# Storage loss of weakly bound nitrogen: which change matters, and which way?

**Question.** An oxynitrided SiO₂ film waits at room temperature before its anneal. I change one condition at a time: storage time, storage temperature, release prefactor, or a limit of the binding-energy distribution. How do the nitrogen loss in storage and the loss in the subsequent anneal respond?

## Model and reference case

I treat a model film. Its weakly bound nitrogen has a constant areal density per unit energy, $g$, between release energies $E_1$ and $E_2$. All these sites are filled when storage begins. Each atom leaves independently by a first-order step of rate $\nu e^{-E/kT}$ and isn't recaptured. Both storage and anneal are isothermal, and I leave out the ramps.

| Quantity | Value | Status |
|---|---|---|
| storage temperature $T_s$ | 300 K | given |
| storage time $t_s$ | 10⁶ s | given |
| anneal temperature $T_a$ | 700 K | given |
| anneal time $t_a$ | 600 s | given |
| prefactor $\nu$ | 10¹³ s⁻¹ | assumed |
| lower limit $E_1$ | 0.8 eV | assumed |
| upper limit $E_2$ | 3 eV | assumed |
| density $g$ | 10¹⁴ cm⁻² eV⁻¹ | assumed |

All losses below are therefore those of the model.

## The law I reason from

After a time $t$ at temperature $T$, a site of energy $E$ is still filled with probability $e^{-u}$, where $u=\nu t\,e^{-E/kT}$. The areal loss is

$$N=g\int_{E_1}^{E_2}\left(1-e^{-u}\right)dE .$$

Since $dE=-kT\,du/u$, with $u_1=u(E_1)$ and $u_2=u(E_2)$,

$$N=gkT\int_{u_2}^{u_1}\frac{1-e^{-u}}{u}\,du .$$

Euler's constant, $\gamma=$ 0.5772, has the representation

$$\gamma=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du .$$

Splitting the integral at $u=1$ then gives

$$\int_0^{u_1}\frac{1-e^{-u}}{u}\,du=\ln u_1+\gamma+\int_{u_1}^{\infty}\frac{e^{-u}}{u}\,du .$$

The last term is at most $e^{-u_1}/u_1$. The piece from 0 to $u_2$, which I must subtract, is at most $u_2$. For $u_1\gg1$ and $u_2\ll1$ I drop both. With $\ln u_1=\ln(\nu t)-E_1/kT$,

$$N=g\,(\varepsilon-E_1),\qquad \varepsilon(t,T)=kT\,[\ln(\nu t)+\gamma].$$

So $\varepsilon$ acts as a front: the loss equals that of a distribution emptied completely from $E_1$ up to $\varepsilon$. The conditions on $u_1$ and $u_2$ say that $kT\ln(\nu t)$ lies several $kT$ inside both limits.

**Adding the anneal.** Survival through both steps is $e^{-u_s-u_a}$. Compared with an anneal without storage, the total loss is larger by

$$g\int_{E_1}^{E_2} e^{-u_a}\left(1-e^{-u_s}\right)dE\;\le\; g\int_{E_1}^{E_2} u_s\,e^{-u_a}\,dE\;\le\; \rho\,gkT_a .$$

Here $\rho$ is $u_s/u_a$ at $E_1$, which is its largest value because $T_a>T_s$. The last step uses $\int u_a e^{-u_a}dE\le kT_a$. For $\rho\ll1$ the total is therefore $g(\varepsilon_a-E_1)$, and the anneal itself releases

$$N_a=g\,(\varepsilon_a-\varepsilon_s).$$

In the reference case $\varepsilon_s=$ 1.15 eV and $\varepsilon_a=$ 2.23 eV. Storage costs 3.46 × 10¹³ cm⁻², and the anneal then releases 1.08 × 10¹⁴ cm⁻².

Replacing the gradual emptying by a sharp front at $\varepsilon$ is illustrated by the fraction of sites still filled at each release energy, after storage for 10⁶ s at 300 K and after the subsequent anneal for 600 s at 700 K, with $\nu=$ 10¹³ s⁻¹. Each curve rises from empty to filled around its front, over a range that is narrow compared with the whole distribution and wider for the hotter step. The area between the curves, multiplied by $g$, is the anneal loss $N_a$.

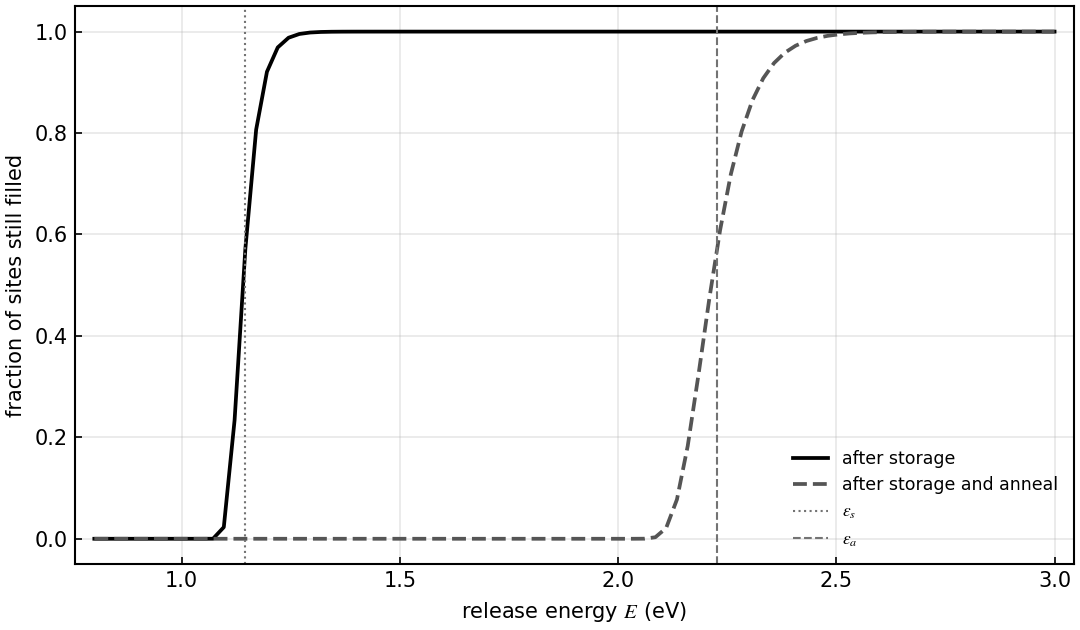

## Predictions by reasoning

I ask what each change does to the two fronts and the two limits.

1. **Ten times longer storage.** The storage front climbs by $kT_s\ln10$, so storage loses more, though far less than ten times as much. The anneal front stays put. The anneal loses less by the same amount, because those atoms have already gone.

2. **Warmer storage, 310 K.** At fixed $\nu t_s$ the front is proportional to $T_s$. Storage loses more and the anneal correspondingly less. The relative rise in storage loss exceeds $\Delta T/T_s$ by the factor $\varepsilon_s/(\varepsilon_s-E_1)$, since the loss counts the part of the front above $E_1$.

3. **Prefactor ten times smaller.** Storage depends on $\nu t_s$, so its loss falls by as much as it rose in change 1. Both fronts now drop, the hot one further. The anneal loss therefore falls too, in contrast to the opposite signs in changes 1 and 2.

4. **$E_1$ raised by 0.05 eV at fixed $g$.** A slice of the most weakly bound nitrogen is missing. Storage loses less by that whole slice. The anneal loss doesn't contain $E_1$ and stays the same.

5. **$E_2$ raised by 0.5 eV at fixed $g$.** The added nitrogen lies above both fronts. Neither loss responds at the order of the law.

6. **$E_2$ raised by 0.5 eV at fixed total nitrogen.** The same atoms are spread over a wider range, so $g$ falls. Both losses shrink by the same fraction.

Which is stronger, change 1 or change 2? A temperature rise $\Delta T$ moves the front as far as multiplying the time by

$$f=\exp\left\{[\ln(\nu t_s)+\gamma]\,\frac{\Delta T}{T_s}\right\}.$$

Here $f=$ 4.38, less than ten, so the longer storage should win.

## Predictions by calculation

The changes in areal loss follow from differences of the two laws:

- Change 1: $\Delta N_s=gkT_s\ln10$ and $\Delta N_a=-\Delta N_s$.
- Change 2: $\Delta N_s=gk\,\Delta T\,[\ln(\nu t_s)+\gamma]$ and $\Delta N_a=-\Delta N_s$.
- Change 3: $\Delta N_s=-gkT_s\ln10$ and $\Delta N_a=-gk(T_a-T_s)\ln10$.
- Change 4: $\Delta N_s=-g\,\Delta E_1$ and $\Delta N_a=0$.
- Change 5: both are zero.
- Change 6: both losses are multiplied by $(E_2-E_1)/(E_2+\Delta E_2-E_1)=$ 0.815.

A negative entry means a smaller loss than in the reference case.

| Change | $\Delta N_s$ (cm⁻²) | $\Delta N_a$ (cm⁻²) |
|---|---|---|
| 1. storage time × 10 | 5.95 × 10¹² | −5.95 × 10¹² |
| 2. storage at 310 K | 3.82 × 10¹² | −3.82 × 10¹² |
| 3. prefactor ÷ 10 | −5.95 × 10¹² | −7.94 × 10¹² |
| 4. higher $E_1$, fixed $g$ | −5.00 × 10¹² | 0 |
| 5. higher $E_2$, fixed $g$ | 0 | 0 |
| 6. higher $E_2$, fixed total | −6.41 × 10¹² | −2.00 × 10¹³ |

Ten times the storage time raises the storage loss by 17.2 percent. The warmer store raises it by 11.0 percent, for a temperature rise of 3.33 percent. The order is the one I predicted.

**Do the dropped terms matter?** Across all these cases the smallest $u_1$ is 3.64 × 10⁴, the largest $u_2$ is 1.51 × 10⁻⁶ and the largest $\rho$ is 3.48 × 10⁻⁴. Together, the bounds on the dropped terms allow an error of at most 2.12 × 10⁹ cm⁻² in any entry. That is less than a thousandth of the smallest nonzero entry, so every sign in the table stands within the model.

**Answer.** Longer or warmer storage moves nitrogen loss from the anneal into the storage period and leaves the total unchanged to this accuracy. A smaller prefactor lowers both losses. A higher $E_1$ lowers the storage loss alone. A higher $E_2$ acts through $g$, when the total nitrogen is held fixed.